# Response of the kink energy and Peierls stress of a 90° partial

I want to know how the kink energy and the Peierls stress of a 90° partial in a model of silicon respond when I change the barrier height, the line tension, the lattice parameter or the barrier shape, one at a time.

## Premises and reference result

I treat the partial as a continuous string $y(x)$ in its glide plane, with constant line tension $\Gamma$ and small slope, $|y'|\ll1$. The Peierls valleys run along $x$ with spacing $h$. I take the pull of the stacking fault to be cancelled by the partner partial. With Burgers vector length $b$ and resolved shear stress $\sigma$, the energy is

$$E=\int\left[\frac{\Gamma}{2}y'^2+W(y)-\sigma by\right]dx,\qquad W=W_P\sin^2\theta,\quad \theta=\frac{\pi y}{h}.$$

At $\sigma=0$ a kink from $y=0$ to $y=h$ obeys $\Gamma y''=dW/dy$. Since $y'$ and $W$ vanish far from the kink, the first integral is $\Gamma y'^2/2=W$: tension and barrier each supply half of the kink energy. Hence

$$E_k=\int_0^h\sqrt{2\Gamma W}\,dy=\frac{2h}{\pi}\sqrt{2\Gamma W_P}.$$

The first integral also gives $d\theta/dx=\sin\theta/w$, so that

$$\theta=2\arctan e^{x/w},\qquad w=\frac h\pi\sqrt{\frac{\Gamma}{2W_P}},\qquad E_k=4W_Pw.$$

A straight line is in equilibrium when $\sigma b=dW/dy=(\pi W_P/h)\sin2\theta$. The largest stress that can be balanced is the zero-temperature Peierls stress,

$$\sigma_P=\frac{\pi W_P}{bh}.$$

## Baseline

The partial lies along $\langle110\rangle$ in a $\{111\}$ plane of the diamond lattice, so $b=a/\sqrt6$, and I identify $h$ with the spacing of lattice rows, $\sqrt6\,a/4$. I assume a lattice parameter $a$ = 0.54 nm and a barrier $W_P$ = 0.2 eV/nm. I set $\Gamma=\kappa\mu b^2$ with an assumed $\kappa$ = 0.5, where $\mu=(C_{11}-C_{12}+C_{44})/3$ is the stiffness for shear on the glide plane. The compiled values for silicon (Oses 2018), $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, give $\mu$ = 60.4 GPa.

The model then has $b$ = 0.220 nm, $h$ = 0.331 nm and $\Gamma$ = 9.16 eV/nm. Its kink has $E_k$ = 0.403 eV, $w$ = 0.504 nm and a largest slope $\sqrt{2W_P/\Gamma}$ = 0.21. Its Peierls stress is 1.38 GPa.

## Predictions by reasoning

The kink profile makes the energy stationary. To first order I can therefore find the change in $E_k$ by evaluating the altered energy on the old profile $\theta(x)$. For $\sigma_P$ I look at the steepest part of the barrier.

**Barrier lowered by 20%.** The barrier supplies half of $E_k$, so the kink energy should fall by half this fraction. The restoring force scales with $W_P$ at every $y$, so $\sigma_P$ should fall by the full fraction.

**Line tension raised by 20%.** Tension supplies the other half, so $E_k$ should rise by half this fraction. A straight line has $y'=0$, so $\sigma_P$ should stay put.

**Lattice parameter raised by 1%,** at fixed $\mu$, $\kappa$ and $W_P$. The tension term scales as $\Gamma h^2\propto a^4$ and carries half the energy, so $E_k$ should rise by twice this fraction. The barrier becomes gentler and the force $\sigma b$ at a given stress larger, so $\sigma_P$ should fall by twice the fraction.

**Barrier reshaped at fixed height.** I take

$$W=W_P(\sin^2\theta+\epsilon\sin^22\theta),\qquad |\epsilon|<\tfrac14,$$

which keeps the valleys and the summit in place. Positive $\epsilon$ broadens the hill and should raise $E_k$; negative $\epsilon$ should lower it. On the old profile,

$$\Delta E_k\simeq\epsilon W_Pw\int_0^\pi\frac{\sin^22\theta}{\sin\theta}\,d\theta=\frac{2\epsilon}{3}E_k.$$

With $\delta=\pi/2-2\theta$, the restoring force in units of $\pi W_P/h$ is $\cos\delta+2\epsilon\sin2\delta\simeq1-\delta^2/2+4\epsilon\delta$. Its peak moves to $\delta\simeq4\epsilon$ and grows to $1+8\epsilon^2$. I expect $\sigma_P$ to rise for either sign of $\epsilon$.

## Calculation

For the first three changes I put the new parameters into the formulas for $E_k$ and $\sigma_P$. For the reshaped barrier, substituting $u=\cos\theta$ in the kink integral gives

$$\frac{E_k(\epsilon)}{E_k(0)}=\int_0^1\sqrt{1+4\epsilon u^2}\,du.$$

The force peaks where $q=\cos2\theta$ satisfies $8\epsilon q^2+q-4\epsilon=0$. The root with $|q|<1$ gives

$$\frac{\sigma_P(\epsilon)}{\sigma_P(0)}=(1+4\epsilon q)\sqrt{1-q^2},\qquad q=\frac{8\epsilon}{1+\sqrt{1+128\epsilon^2}}.$$

Two widely separated kinks cost $2E_k$ at zero stress, so each change multiplies their Boltzmann factor by $B=\exp(-2\Delta E_k/k_BT)$. I evaluate this at $T$ = 1200 K, taking the parameters as independent of temperature.

| Change | $E_k$, predicted (%) | $E_k$, calculated (%) | $\sigma_P$, predicted (%) | $\sigma_P$, calculated (%) | $B$ |
|---|---|---|---|---|---|
| Lower barrier | -10.00 | -10.56 | -20.00 | -20.00 | 2.28 |
| Higher tension | 10.00 | 9.54 | 0 | 0 | 0.475 |
| Larger lattice parameter | 2.00 | 2.01 | -2.00 | -1.97 | 0.855 |
| $\epsilon$ = 0.05 | 3.33 | 3.24 | 2.00 | 1.91 | 0.777 |
| $\epsilon$ = −0.05 | -3.33 | -3.44 | 2.00 | 1.91 | 1.31 |

Every predicted sign holds, and every predicted size is within one percentage point of the calculation. In the first two rows the calculated $E_k$ lies below the linear prediction because the square root is concave.

The kink energy integrates $\sqrt{W}$ over the whole hill, whereas the Peierls stress is set by the largest slope of $W$. The narrowed hill in the last row shows the consequence: the straight line needs more stress to move at zero temperature, yet kink pairs become cheaper and their Boltzmann factor grows.

The Peierls stress passes through a minimum at $\epsilon=0$ while the kink energy rises steadily, so the two change in opposite directions for a narrowed hill and in the same direction for a broadened one. The plot shows their relative changes against $\epsilon$ at fixed $W_P$, $\Gamma$, $b$ and $h$, together with my predictions $2\epsilon/3$ for $E_k$ and $8\epsilon^2$ for $\sigma_P$. Both predictions follow the calculation closely out to the tabulated $\epsilon=\pm$0.05 and lie increasingly above it as $|\epsilon|$ grows.

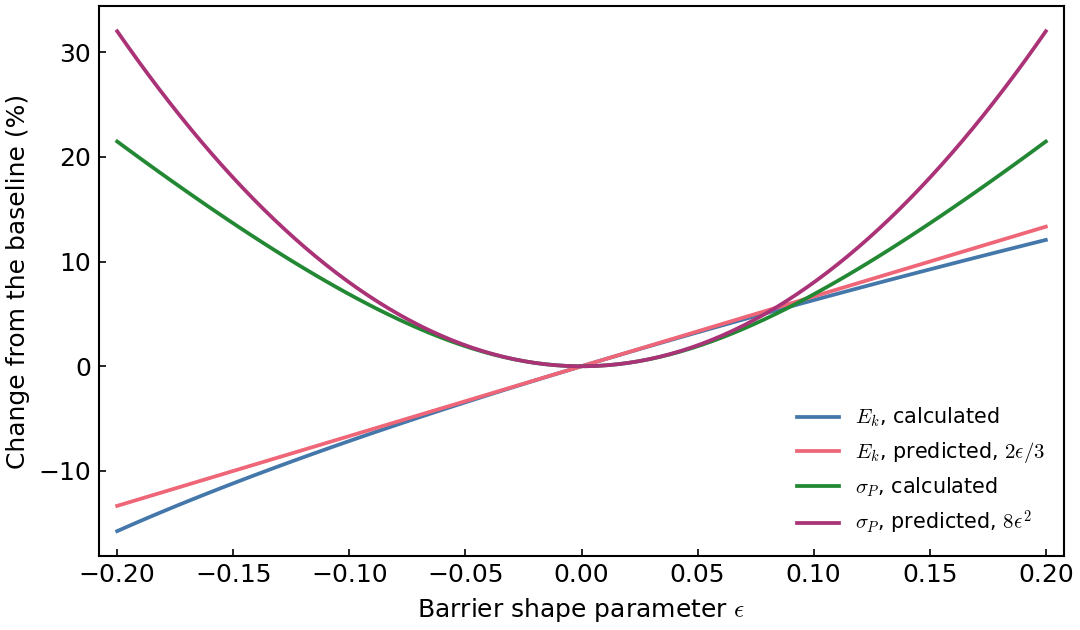

